Dear colleague,

In your CdTe/ZnTe well an electron scatters from three families of polar optical phonons: confined modes of the well layer, half-space modes of the barriers, and interface modes. If both materials have the same dielectric function, the three scattering rates add up to the rate from bulk phonons, and, for an electron confined entirely to the well, at small $qd$ the interface modes carry most of the sum. I derive both statements below and then put in numbers for your well.

\textbf{Premises and conventions.} The well occupies $|z|<d/2$, with barriers on both sides. In-plane position is $\mathbf R$, in-plane wave vector is $\mathbf q$ with $q=|\mathbf q|>0$, and the normalisation area is $A$. Units are SI. The well and the barriers share the lossless dielectric function
\begin{equation}
\varepsilon(\omega)=\varepsilon_\infty\,\frac{\omega^2-\omega_L^2}{\omega^2-\omega_T^2},\qquad
\frac{\omega_T^2}{\omega_L^2}=\frac{\varepsilon_\infty}{\varepsilon_s},
\label{eps}
\end{equation}
where the second relation makes $\varepsilon(0)=\varepsilon_s$. Fields are electrostatic, $\mathbf E=-\nabla\phi$. The electron has potential energy $-e\phi$, an isotropic in-plane mass $m$, and a real envelope $\psi(z)$ with density $\rho=\psi^2$, $\int\rho\,dz=1$. Scattering is treated by Fermi's golden rule, with thermal phonons and empty final states.

\textbf{Step 1: the modes and their normalisation.} At $\omega_L$ the dielectric function vanishes everywhere, so $\mathbf D=\varepsilon_0\varepsilon\mathbf E=0$ for any continuous $\phi$. The conditions $\nabla\cdot\mathbf D=0$ and continuity of $D_z$ are then satisfied, and every continuous potential of finite energy oscillates at $\omega_L$. We may therefore choose any complete set of such potentials as phonon modes, provided that their energies add without cross terms.

For a field with complex peak amplitude $\mathbf E_0$, the mean energy density in a lossless dispersive medium is $\frac14\varepsilon_0\,[d(\omega\varepsilon)/d\omega]\,|\mathbf E_0|^2$. Since $\varepsilon(\omega_L)=0$, equation (\ref{eps}) gives
\begin{equation}
\left.\frac{d(\omega\varepsilon)}{d\omega}\right|_{\omega_L}
=\frac{2\varepsilon_\infty\omega_L^2}{\omega_L^2-\omega_T^2}
=\frac{2}{\kappa},\qquad
\kappa=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}.
\label{kappa}
\end{equation}
Write the potential operator as $\hat\phi=\sum_j(\phi_j a_j+\phi_j^*a_j^\dagger)$. A classical amplitude $\alpha_j$ in place of $a_j$ has peak potential $2\phi_j\alpha_j$, hence energy $(2\varepsilon_0/\kappa)|\alpha_j|^2\int|\nabla\phi_j|^2d^3r$. This must equal $\hbar\omega_L|\alpha_j|^2$, so
\begin{equation}
\int|\nabla\phi_j|^2\,d^3r=C^2,\qquad C^2=\frac{\kappa\hbar\omega_L}{2\varepsilon_0}.
\label{norm}
\end{equation}
With $\phi_j=C\,e^{i\mathbf q\cdot\mathbf R}e_j(z)/\sqrt A$, the normalisation and the absence of cross terms become the single condition $\langle e_i,e_j\rangle=\delta_{ij}$ for the inner product
\begin{equation}
\langle f,g\rangle=\int_{-\infty}^{\infty}\left(f'^*g'+q^2f^*g\right)dz .
\label{inner}
\end{equation}
For a continuous mode label, a delta function replaces $\delta_{ij}$ and an integral replaces the sum.

\textbf{Step 2: the three families.} Take first the functions that vanish at both interfaces. Inside the well they are spanned by the confined modes
\begin{equation}
s_m(z)=\sin\frac{m\pi(z+d/2)}{d},\quad m=1,2,\dots,\qquad
\langle s_m,s_n\rangle=\frac d2\left[q^2+\left(\frac{m\pi}{d}\right)^2\right]\delta_{mn},
\label{conf}
\end{equation}
with $s_m=0$ in the barriers. In the right barrier put $x=z-d/2>0$. The half-space modes $\sin kx$, $k>0$, have inner products $\frac\pi2(q^2+k^2)\,\delta(k-k')$. The left barrier has the mirror images, with $x=-z-d/2$.

The interface modes take care of nonzero values at $z=\pm d/2$. Inside the well, and outside it respectively, they are
\begin{equation}
\chi_+=\frac{\cosh qz}{\cosh(qd/2)},\quad
\chi_-=\frac{\sinh qz}{\sinh(qd/2)};\qquad
\chi_+=e^{-qx},\quad \chi_-=\mathrm{sgn}(z)\,e^{-qx}.
\label{chi}
\end{equation}
Both are continuous, and both satisfy $\chi''=q^2\chi$ away from the interfaces.

These families are mutually orthogonal. If $g$ vanishes at the interfaces, integration by parts in each layer gives $\langle g,\chi_\pm\rangle=\int g^*(-\chi_\pm''+q^2\chi_\pm)\,dz=0$, because the boundary terms at the interfaces contain $g(\pm d/2)=0$ and those at infinity vanish with $\chi_\pm'$. Confined and half-space modes do not overlap in space, and $\chi_+$ and $\chi_-$ have opposite parity.

They are also complete. Given $f$ of finite norm, subtract $a_+\chi_++a_-\chi_-$ with $a_\pm=[f(d/2)\pm f(-d/2)]/2$. The remainder vanishes at both interfaces, so the Fourier sine series in the well and the sine transforms in the barriers represent it.

The norms of the interface modes follow from the slope jumps. Integrating by parts at the two interfaces,
\begin{equation}
\langle\chi_+,\chi_+\rangle=2q\left(1+\tanh\frac{qd}2\right)=\frac{2q\,e^{qd/2}}{\cosh(qd/2)},\qquad
\langle\chi_-,\chi_-\rangle=2q\left(1+\coth\frac{qd}2\right)=\frac{2q\,e^{qd/2}}{\sinh(qd/2)} .
\label{chinorm}
\end{equation}

\textbf{Step 3: the sum rule.} For a complete orthonormal set define $K(z,z')=\sum_je_j(z)e_j^*(z')$. Expanding any $f$ in the set gives $f(z)=\sum_je_j(z)\langle e_j,f\rangle$, which says that the inner product of $K^*(z,\cdot)$ with $f$ equals $f(z)$. The function $G(z,z')=e^{-q|z-z'|}/(2q)$ has the same property. It satisfies $-\partial_{z'}^2G+q^2G=0$ for $z'\neq z$, and its slope in $z'$ drops by 1 at $z'=z$, so integration by parts leaves
\begin{equation}
\int\left[\partial_{z'}G\,f'(z')+q^2G\,f(z')\right]dz'=f(z).
\label{repro}
\end{equation}
The difference of $K^*(z,\cdot)$ and $G(z,\cdot)$ is thus orthogonal to every $f$, including itself. It has zero norm and vanishes. Hence $K=G$ for every complete orthonormal set.

Divide each product of mode functions by its norm. For $z$ and $z'$ both inside the well the half-space modes vanish, and the result is
\begin{equation}
\frac{e^{-q|z-z'|}}{2q}=\frac2d\sum_{m=1}^\infty\frac{s_m(z)s_m(z')}{q^2+(m\pi/d)^2}
+\frac{e^{-qd/2}}{2q}\left[\frac{\cosh qz\cosh qz'}{\cosh(qd/2)}+\frac{\sinh qz\sinh qz'}{\sinh(qd/2)}\right].
\label{sumrule}
\end{equation}
For both points in the same barrier the confined modes vanish instead, and
\begin{equation}
\frac{e^{-q|x-x'|}}{2q}=\frac2\pi\int_0^\infty\frac{\sin kx\,\sin kx'}{q^2+k^2}\,dk+\frac{e^{-q(x+x')}}{2q}.
\label{half}
\end{equation}
If the points lie in different layers, the interface modes alone supply $G$.

You can check (\ref{sumrule}) without the mode sum. The confined sum must be the Green function of $-\partial_z^2+q^2$ that vanishes at $\pm d/2$. With $z_>$ and $z_<$ the larger and smaller of $z,z'$, it is
\begin{equation}
G_D(z,z')=\frac{\sinh[q(d/2-z_>)]\,\sinh[q(d/2+z_<)]}{q\sinh qd},
\label{GD}
\end{equation}
since this vanishes at both edges and its slope drops by 1 at $z=z'$. Adding the interface term of (\ref{sumrule}) to (\ref{GD}) returns $e^{-q|z-z'|}/(2q)$ by the addition theorems.

\textbf{Step 4: from the kernel to the rate.} Let the electron start at the bottom of the ground subband, with zero in-plane momentum, and absorb one phonon while staying in this subband. Energy conservation requires $q=q_0=\sqrt{2m\omega_L/\hbar}$. The squared matrix element for mode $j$ is $e^2C^2N\,|\int\rho e_j\,dz|^2/A$, where $N=1/[\exp(\hbar\omega_L/k_BT)-1]$. For each family define the dimensionless weight
\begin{equation}
P(q)=2q\sum_{j\,\in\,\mathrm{family}}\left|\int\rho\,e_j\,dz\right|^2 .
\label{weight}
\end{equation}
The sum over $\mathbf q$ becomes $A\int q\,dq/(2\pi)$, and the energy delta function turns this measure into $Am/(2\pi\hbar^2)$. The golden rule therefore gives
\begin{equation}
W=\frac{2\pi}{\hbar}\,e^2C^2N\,\frac{m}{2\pi\hbar^2}\,\frac{P(q_0)}{2q_0}
=\pi\alpha\,\omega_L N\,P(q_0),\qquad
\alpha=\frac{e^2\kappa}{4\pi\varepsilon_0}\sqrt{\frac{m}{2\hbar^3\omega_L}} .
\label{rate}
\end{equation}
Every family has the same prefactor because all modes share the frequency $\omega_L$. Adding the weights and using $K=G$,
\begin{equation}
P_{\rm conf}+P_{\rm half}+P_{\rm int}=H(q)\equiv\int\!\!\int\rho(z)\rho(z')\,e^{-q|z-z'|}\,dz\,dz' .
\label{total}
\end{equation}
Bulk phonons correspond to another complete set, the plane waves $e^{ipz}$ with inner products $2\pi(q^2+p^2)\,\delta(p-p')$. Their kernel is also $G$ and their weight is also $H$. The summed rate of the three families thus equals the bulk-phonon rate for any $\rho$.

\textbf{Step 5: small $qd$.} Suppose now that $\rho$ vanishes outside the well. Then $P_{\rm half}=0$. Each term of the confined sum contributes to $P_{\rm conf}$ a non-negative square divided by $q^2+(m\pi/d)^2$. Setting $q=0$ in these denominators can only enlarge the sum, and (\ref{GD}) then becomes $(d/2-z_>)(d/2+z_<)/d\le d/4$. So $P_{\rm conf}\le 2q\cdot d/4=qd/2$. Since $|z-z'|\le d$ in the well, $H\ge e^{-qd}$. Together,
\begin{equation}
\frac{P_{\rm int}}{H}\ge1-\frac{qd}{2}\,e^{qd},
\label{bound}
\end{equation}
which tends to 1 as $qd\to0$. The interface modes take over the whole rate in this limit.

\textbf{Step 6: weights for the ground subband.} Assume infinitely high walls, so that $\rho=(2/d)\cos^2(\pi z/d)=(1+\cos Qz)/d$ with $Q=2\pi/d$. Put $u=qd$ and $b=4\pi^2$. This even density does not couple to $\chi_-$, and elementary integration gives
\begin{equation}
M=\int\rho\cosh qz\,dz=\frac{2b\,\sinh(u/2)}{u(u^2+b)} .
\label{M}
\end{equation}
Inserting $M$ in the interface part of (\ref{sumrule}) yields
\begin{equation}
P_{\rm int}=\frac{e^{-u/2}M^2}{\cosh(u/2)}=\frac{4b^2e^{-u/2}\sinh^2(u/2)}{u^2(u^2+b)^2\cosh(u/2)} .
\label{Pint}
\end{equation}
For the confined part let $\Phi(z)=\int G_D\,\rho(z')\,dz'$. It solves $-\Phi''+q^2\Phi=\rho$ with $\Phi(\pm d/2)=0$, so
\begin{equation}
\Phi=\frac1d\left[\frac1{q^2}+\frac{\cos Qz}{q^2+Q^2}-\frac{Q^2}{q^2(q^2+Q^2)}\,\frac{\cosh qz}{\cosh(qd/2)}\right].
\label{Phi}
\end{equation}
With $\int\rho\cos Qz\,dz=1/2$ and (\ref{M}), $P_{\rm conf}=2q\int\rho\Phi\,dz$ becomes
\begin{equation}
P_{\rm conf}=\frac2u+\frac{u}{u^2+b}-\frac{4b^2\tanh(u/2)}{u^2(u^2+b)^2} .
\label{Pconf}
\end{equation}
To add the two weights, use $\tanh(u/2)-e^{-u/2}\sinh^2(u/2)/\cosh(u/2)=(1-e^{-u})/2$. The sum is
\begin{equation}
H=\frac2u+\frac{u}{u^2+b}-\frac{2b^2(1-e^{-u})}{u^2(u^2+b)^2} .
\label{H}
\end{equation}

\textbf{Numbers for your well.} I take compiled CdTe values at 300 K (Rakita 2019): $\varepsilon_s=10.2$, $\varepsilon_\infty=7.2$, and an LO wavenumber of 168 cm$^{-1}$. The model assumes that the ZnTe barriers have this same dielectric function, and it assumes an electron mass of 0.1 free-electron masses. The rates below therefore belong to this matched model. At $T=300$ K the phonon energy is 20.8 meV, the occupation is $N=0.808$, the coupling constant is $\alpha=0.330$, and the absorbed wave vector is $q_0=0.234$ nm$^{-1}$. Equations (\ref{rate}) and (\ref{Pint})--(\ref{H}) give, for three well widths:

\begin{center}
\begin{tabular}{ccccc}
$d$ (nm) & $q_0d$ & interface share & confined share & total $W$ (ps$^{-1}$)\\
\hline
2 & 0.468 & 0.853 & 0.147 & 24.1\\
5 & 1.17 & 0.622 & 0.378 & 21.1\\
10 & 2.34 & 0.322 & 0.678 & 17.3
\end{tabular}
\end{center}

The last column is also the bulk-phonon rate, by (\ref{total}). For the narrowest well, (\ref{bound}) guarantees an interface share of at least 0.627, and the table value lies above it. Interface modes supply more than half of the rate at 5 nm and less than half at 10 nm. Between these widths, at $d=6.76$ nm, the two families contribute equally.

The interface rate falls faster than the total as the well widens, because the confined modes take over a growing part of the scattering. The curves show the two contributions and their sum against $d$ in the matched model with infinitely high walls, at $T=300$ K and for an electron mass of 0.1 free-electron masses. The vertical line marks the width at which the two contributions are equal.

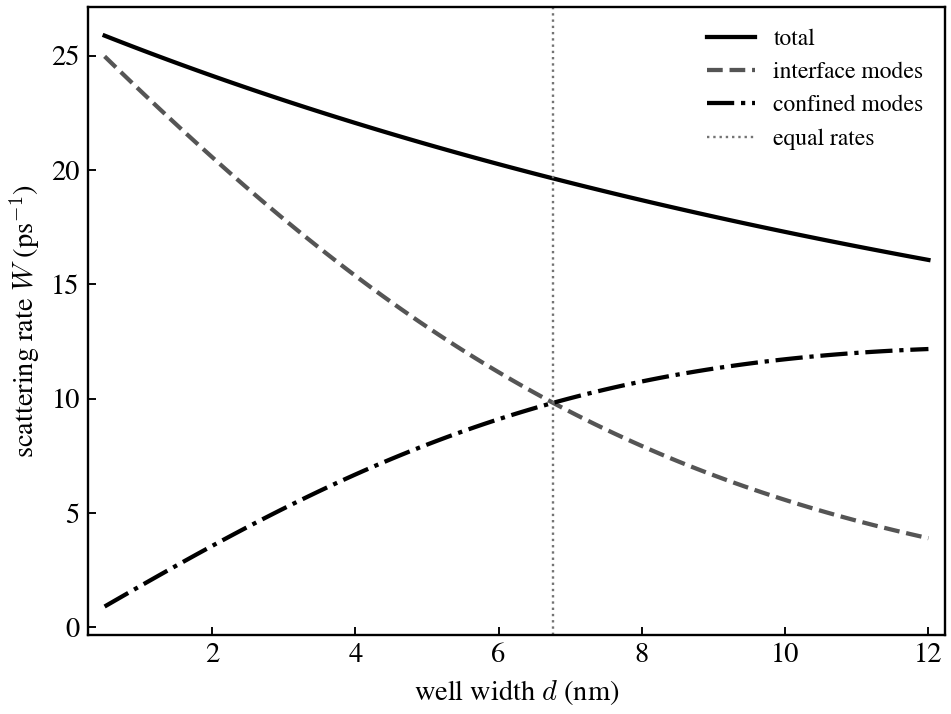

